# Why doubling a slab halves one error but not another

Picture a crystal as a stack of layers, with an electron hopping between them. In an endless stack, each wave has an energy set by its momentum $k$, the phase it gains per layer. A slab has surfaces, which disturb that energy. The figure shows the disturbance in a model with chosen parameters, for slabs of 7 and 15 layers with identical faces, read in two ways.

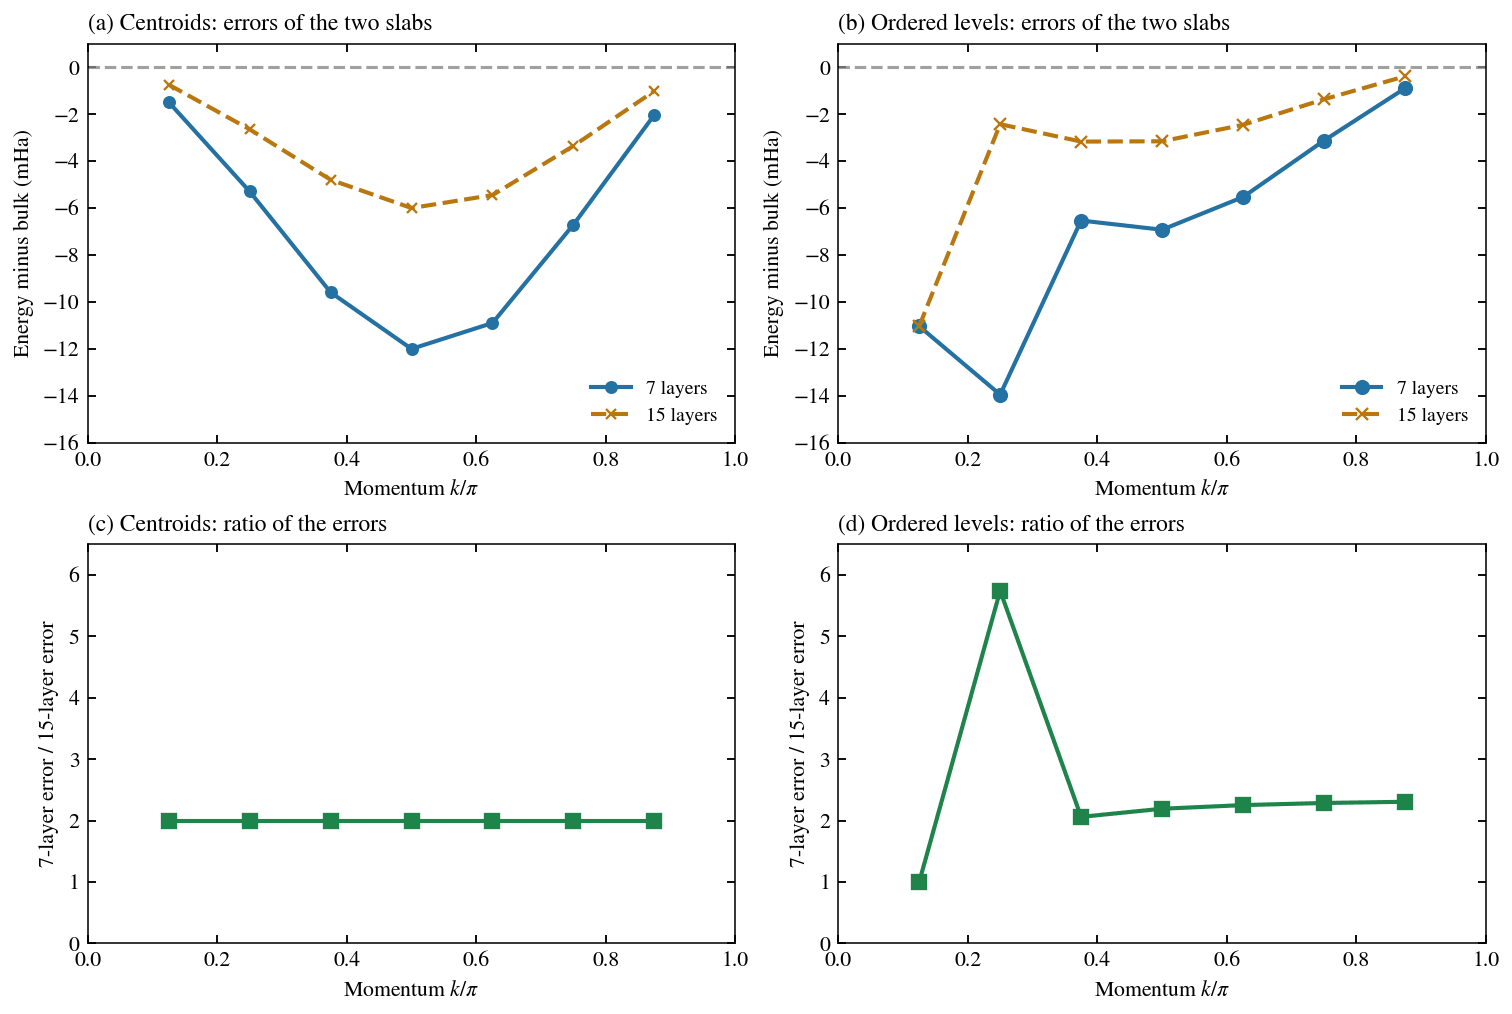

**Start with a fixed wave.** Take the standing wave $\sin kj$, where $j$ numbers the layers. It vanishes just outside a slab of $N$ layers, at $j=0$ and $j=N+1$. For the total probability to be one, the probability on layer $j$ must be

$$P_j=\frac{2}{N+1}\sin^2 kj .$$

The centroid is this wave's average energy: all the slab's levels, each weighted by its share in the wave.

**Now add the surfaces.** At $k=\pi/2$ in the 7-layer slab, each outer layer holds probability $2/8=1/4$, and its neighbour holds none. Changes to the outermost bonds therefore have no effect here. What counts is the energy of the outer layers, lowered by 25 mHa (thousandths of a hartree).

The cut itself gives back 1 mHa. In the endless stack, layer 1 is also linked to layer $-1$, where the sine has the opposite sign; that link contributed $-1$ mHa, and it is gone. The two faces together give

$$2\times\tfrac14\times(-25+1)=-12\text{ mHa},$$

the lowest blue point in panel (a).

**Double the length.** For 15 layers, $N+1$ is 16 instead of 8. The same wave places half as much probability on every layer near a face, so the orange cross above that blue point needs no new calculation. The argument holds at every $k$ drawn, whatever the shape of the curve, and panel (c) shows the result.

**Then read single levels.** Panel (b) instead counts levels upward from the lowest and assigns them to momenta in order. The lowered outer layers trap two states, one pair in each slab, at about $-28.1$ mHa, below the whole bulk band. A trapped state hardly notices how thick the slab is.

The momenta drawn use levels 1, 2, 3, … of the thin slab, but 2, 4, 6, … of the thick one. At the first momentum both slabs supply a trapped state, so the two markers in (b) coincide. At the second, only the thin slab still does, and the ratio in (d) leaps.

Between these two momenta the blue curve falls by about 3 mHa. The trapped energy has barely moved; the bulk energy subtracted from it has risen by that amount.

From the third momentum on, both slabs supply band states. Yet the ratio in (d) does not settle at the value in (c), because each true level has a wave that the surface has reshaped. The centroid keeps the wave fixed, so only its share at the faces changes.